# Appendix: Electromigration and Joule heating in a one-temperature line

A pulsed line has to satisfy two conditions at once. Its average current density and its temperature fix the electromigration life, while its mean-square current density fixes the temperature. This appendix derives the joint condition and solves it in closed form for a model with one metal temperature and two current levels. The solution is then compared with the condition for a more general resistivity.

## 1. Premises and the general condition

A long metal line of cross-section $A$ lies over an oxide film on a substrate held at temperature $T_0$. The following premises are used.

1. The current density is uniform over the cross-section and has one direction. It equals $j_{\rm peak}$ during a fraction $r$ of each period and zero during the rest, with $0<r\le 1$.
2. The period is so short that the metal temperature $T$ is constant within it. $T$ is also uniform along the line, and heat leaves through the oxide alone.
3. The electromigration life is $t = C\,j_{\rm avg}^{-2}\exp(Q/kT)$, where $C$ and the activation energy $Q$ do not depend on current or temperature, and $k$ is the Boltzmann constant.
4. The design limit $j_0$ is the average current density that gives the required life at metal temperature $T_0$.

The two averages of the waveform are

$$j_{\rm avg}=r\,j_{\rm peak},\qquad j_{\rm rms}^2=r\,j_{\rm peak}^2=\frac{j_{\rm avg}^2}{r}.$$

**Life.** Setting the life at $(j_{\rm avg},T)$ equal to the life at $(j_0,T_0)$ gives

$$j_{\rm avg}^2=j_0^2\exp\!\left[\frac{Q}{k}\left(\frac1T-\frac1{T_0}\right)\right]. \tag{1}$$

For $T>T_0$ the exponent is negative, so heating lowers the permitted average.

**Heat.** The resistance per length is $\rho(T)/A$ and the mean-square current is $j_{\rm rms}^2A^2$. The mean power per length is therefore $j_{\rm rms}^2\rho(T)A$. Let $R_{\rm th}$ be the temperature rise divided by the power per length, that is, thermal resistance times length, with unit K m/W. Then

$$T-T_0=j_{\rm rms}^2\,\rho(T)\,A\,R_{\rm th}. \tag{2}$$

Inserting $j_{\rm rms}^2=j_{\rm avg}^2/r$ and equation (1) yields the self-consistent condition

$$T-T_0=\frac{j_0^2}{r}\,\rho(T)\,A\,R_{\rm th}\exp\!\left[\frac{Q}{k}\left(\frac1T-\frac1{T_0}\right)\right]. \tag{3}$$

Once $T$ is known, equation (2) gives the peak:

$$j_{\rm peak}^2=\frac{T-T_0}{r\,\rho(T)\,A\,R_{\rm th}}. \tag{4}$$

The factor $r$ in the denominator converts the mean square into the square of the peak.

## 2. The smallest model

The model gives the metal a resistivity proportional to absolute temperature,

$$\rho(T)=\rho_0\,\frac{T}{T_0},\qquad \rho_0=\rho(T_0). \tag{5}$$

The oxide is a single thermal resistor. Heat flows straight down through a strip of oxide of thickness $t_{\rm ox}$, thermal conductivity $\kappa$ and the width $w$ of the line. With metal thickness $h$,

$$R_{\rm th}=\frac{t_{\rm ox}}{\kappa w},\qquad A=wh,\qquad A R_{\rm th}=\frac{h\,t_{\rm ox}}{\kappa}.$$

The width cancels from the product that enters equations (3) and (4).

Three dimensionless quantities and one current density describe the model:

$$u=\frac{T-T_0}{T}=1-\frac{T_0}{T},\qquad q=\frac{Q}{kT_0},\qquad b=\frac{j_0^2}{r\,j_T^2},\qquad j_T^2=\frac{T_0}{\rho_0AR_{\rm th}}.$$

A finite temperature $T\ge T_0$ corresponds to $0\le u<1$.

With equation (5), the heat balance (2) divided by $T$ becomes

$$u=\frac{j_{\rm rms}^2}{j_T^2}. \tag{6}$$

This gives $j_T$ its meaning. For $j_{\rm rms}<j_T$ there is one steady temperature, $T=T_0/(1-u)$. For $j_{\rm rms}\ge j_T$ the heat produced exceeds the heat removed at every temperature, and there is no steady state. Thus $j_T$ is the rms current density of thermal runaway.

## 3. Closed solution

The exponent in equation (3) is

$$\frac{Q}{k}\left(\frac1T-\frac1{T_0}\right)=q\left(\frac{T_0}{T}-1\right)=-qu.$$

Dividing equation (3) by $T$ and using equation (5) therefore gives

$$u=b\,e^{-qu}\quad\Longleftrightarrow\quad (qu)\,e^{qu}=qb. \tag{7}$$

The principal Lambert function $W(z)$ is defined for $z\ge0$ as the non-negative solution of $We^{W}=z$. Hence

$$qu=W(z),\qquad z=qb=\frac{Q}{kT_0}\,\frac{j_0^2\,\rho_0\,h\,t_{\rm ox}}{r\,\kappa\,T_0}. \tag{8}$$

The temperature and the peak follow from $T=T_0/(1-u)$ and equation (1):

$$T-T_0=\frac{T_0\,W(z)}{q-W(z)},\qquad j_{\rm peak}=\frac{j_0}{r}\,e^{-W(z)/2}. \tag{9}$$

Equation (6) gives the same peak in the form $j_{\rm peak}=j_T\sqrt{W(z)/(qr)}$. The two forms agree because $We^W=z$.

**Range of existence.** A finite temperature requires $W(z)<q$. Since $ze^z$ increases for $z\ge0$, this is the condition $b<e^q$, or

$$r>\frac{j_0^2}{j_T^2}\,e^{-q}. \tag{10}$$

**Why the solution is a limit.** The life is at least the required one when $j_{\rm avg}^2\le j_0^2e^{-qu}$. By equation (6), $j_{\rm avg}^2=r\,u\,j_T^2$, so the requirement reads $u\,e^{qu}\le b$. Its left side increases with $u$, and $u$ increases with $j_{\rm peak}$. The peak in equation (9) is therefore the largest one that meets the required life. If condition (10) fails, every steady state meets it, and the remaining bound is $j_{\rm rms}<j_T$.

## 4. Numbers for a model global line

The substrate temperature is 378 K and the design limit is $j_0=$ 10⁶ A/cm². The line is 1000 nm thick and 10000 nm wide, and the oxide beneath it is 2000 nm thick. The remaining parameters are assumed: activation energy $Q=$ 0.9 eV, resistivity $\rho_0=$ 2.5 × 10⁻⁸ Ω m at $T_0$, and oxide thermal conductivity $\kappa=$ 1.0 W/(m K). The results below belong to this model line.

These inputs give

- $R_{\rm th}=$ 0.200 K m/W,
- $q=$ 27.6,
- $j_T=$ 8.69 × 10⁶ A/cm²,
- $z=$ 0.365 at $r=1$.

Since $z$ is proportional to $1/r$, the duty $r=$ 0.01 has $z=$ 36.5. The Lambert function is then $W=$ 2.63, and $u=W/q=$ 0.0952. Equation (9) gives a temperature rise of 39.8 K and a peak of 2.68 × 10⁷ A/cm². The average current density is 0.268 times $j_0$. This reduction compensates for the faster electromigration at the higher temperature.

| Duty $r$ | $W(z)$ | $T-T_0$ (K) | $j_{\rm peak}$ (A/cm²) | $j_{\rm avg}/j_0$ |
|---|---|---|---|---|
| 1 | 0.277 | 3.83 | 8.71 × 10⁵ | 0.871 |
| 0.1 | 1.15 | 16.5 | 5.62 × 10⁶ | 0.562 |
| 0.01 | 2.63 | 39.8 | 2.68 × 10⁷ | 0.268 |
| 0.001 | 4.42 | 71.9 | 1.10 × 10⁸ | 0.110 |

All four duties satisfy condition (10).

**The cost of omitting the heating.** Suppose the peak is set to $j_0/r$, as if the metal stayed at $T_0$. Then $j_{\rm avg}=j_0$ and $j_{\rm rms}^2=j_0^2/r$, so equation (6) gives $u=b$. If $b<1$, a steady temperature exists, and the life relative to the required life is

$$\frac{t}{t_{\rm required}}=e^{-qb}=e^{-z}.$$

At $r=$ 0.1 this ratio is 0.0259. At $r=$ 0.01 the same rule gives $b=$ 1.32, which exceeds 1, so the model line has no steady temperature at all. The self-consistent peak avoids this because $W(z)<q$ keeps $u$ below 1.

## 5. Dependence on duty

Differentiating $We^W=z$ gives $d\ln W/d\ln z=1/(1+W)$. At fixed line and design limit, $z\propto1/r$ and $j_{\rm peak}^2\propto W/r$. Therefore

$$\frac{d\ln j_{\rm peak}}{d\ln r}=-\frac12\left(1+\frac1{1+W}\right)=-\frac{2+W}{2(1+W)}. \tag{11}$$

Two limits frame this result. When $W\to0$, the exponent tends to $-1$ and $j_{\rm peak}\to j_0/r$: the average current density sets the limit. As $W$ grows, the exponent moves towards $-1/2$, the value for a fixed rms current density. Since $W<q$ for a finite temperature, the exponent stays below $-1/2$ in the model.

The self-consistent peak stays below the runaway limit at every duty shown, whereas the rule $j_0/r$, which omits the heating, crosses that limit at $r=$ 0.0132. The curves give the peak current density against duty for the model line of Section 4, with $T_0=$ 378 K, $j_0=$ 10⁶ A/cm² and all other line parameters held fixed. The runaway limit is the peak $j_T/\sqrt r$ at which $j_{\rm rms}=j_T$.

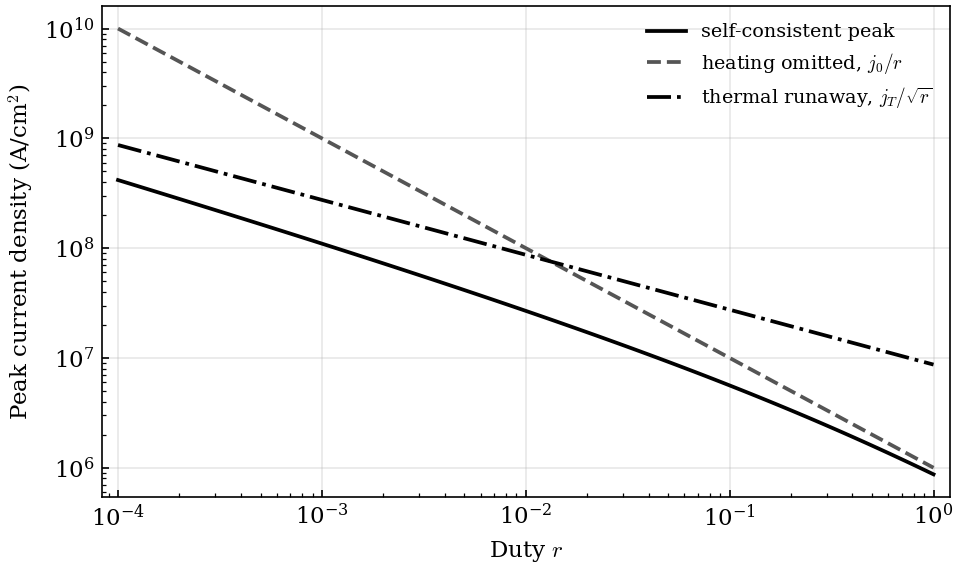

The midpoint, with exponent $-3/4$, lies at $W=1$. There $z=e$, where $e$ is the base of natural logarithms, and

$$r_*=\frac{q\,j_0^2}{e\,j_T^2},\qquad T_*-T_0=\frac{T_0}{q-1},\qquad j_{\rm avg}=\frac{j_0}{\sqrt e}. \tag{12}$$

This point is reached in a real waveform if $r_*\le1$, and it has a finite temperature if $q>1$. The temperature rise at the midpoint contains $Q$ and $T_0$ but neither the geometry nor the resistivity. For the model line, $r_*=$ 0.134 and the rise is 14.2 K.

Equation (8) also gives a scaling rule. The temperature depends on duty, metal thickness, oxide thickness and oxide conductivity through the group $h\,t_{\rm ox}/(r\kappa)$. Doubling the oxide thickness at fixed duty therefore produces the same temperature as halving the duty at fixed thickness. The peaks differ between these two cases: $W$ is the same, but equation (9) still contains the factor $1/r$. Halving the duty permits twice the peak that doubling the oxide thickness permits.

## 6. Comparison with the general condition

Equation (3) holds for any positive $\rho(T)$ under the premises of Section 1. A family that contains the model is

$$\rho(T)=\rho_0\,[1+\beta(T-T_0)],\qquad \beta\ge0. \tag{13}$$

The choice $\beta=1/T_0$ reproduces equation (5), and $\beta=0$ is a constant resistivity. To insert equation (13) into equation (3), divide by $T$ and use $T_0/T=1-u$ and $(T-T_0)/T=u$. The result is

$$u=b\,(1+\varepsilon u)\,e^{-qu},\qquad \varepsilon=\beta T_0-1. \tag{14}$$

The whole difference between the general linear law and the model is the factor $1+\varepsilon u$. At $\varepsilon=0$ equation (14) becomes equation (7).

**Uniqueness.** The logarithm of equation (14) reads

$$\ln u+qu-\ln(1+\varepsilon u)=\ln b.$$

The derivative of the left side with respect to $u$ is

$$q+\frac{1}{u(1+\varepsilon u)}.$$

It is positive for $0<u<1$, because $\varepsilon\ge-1$. There is thus at most one self-consistent temperature. The left side runs from $-\infty$ at $u\to0$ to $q-\ln(1+\varepsilon)$ at $u\to1$, so a solution exists when $b\,\beta T_0<e^q$. For $\beta=0$ this is satisfied at every duty. For $\beta=1/T_0$ it is condition (10).

**Direction and size of the difference.** At fixed $u$, the left side of the logarithmic equation decreases as $\varepsilon$ increases. The solution $u$ must then increase to restore equality. A larger temperature coefficient thus raises the temperature and, through equation (1), lowers the permitted peak. Differentiating at $\varepsilon=0$, with $b$ and $q$ fixed, gives

$$\left.\frac{du}{d\varepsilon}\right|_{0}=\frac{u^2}{1+W},\qquad
\left.\frac{dT}{d\varepsilon}\right|_{0}=\frac{(T-T_0)^2}{T_0(1+W)},\qquad
\left.\frac{d\ln j_{\rm peak}}{d\varepsilon}\right|_{0}=-\frac{uW}{2(1+W)}. \tag{15}$$

The second expression follows from $dT=T^2\,du/T_0$ and $Tu=T-T_0$. The third follows from $j_{\rm peak}=(j_0/r)e^{-qu/2}$ and $qu=W$.

The table compares the closed solution with numerical roots of equation (3). The last column uses an assumed coefficient $\beta=$ 0.003 K⁻¹, for which $\varepsilon=$ 0.134.

| Duty $r$ | Rise, $\beta=0$ (K) | Rise, $\beta=1/T_0$, closed form (K) | Rise, assumed $\beta$ (K) |
|---|---|---|---|
| 1 | 3.798 | 3.829 | 3.833 |
| 0.1 | 16.13 | 16.47 | 16.51 |
| 0.01 | 38.62 | 39.79 | 39.94 |
| 0.001 | 69.27 | 71.91 | 72.24 |

At $r=$ 0.001 the assumed coefficient lowers the permitted peak by 0.864 percent relative to the closed form. The constant resistivity raises it by 7.08 percent. The signs agree with equation (15).

The one-temperature model thus satisfies the general condition (3) exactly for $\rho\propto T$. Its peak obeys both the life condition and the heat balance:

$$j_{\rm peak}=\frac{j_0}{r}\,e^{-W(z)/2}=\sqrt{\frac{T-T_0}{r\,\rho(T)\,A\,R_{\rm th}}}.$$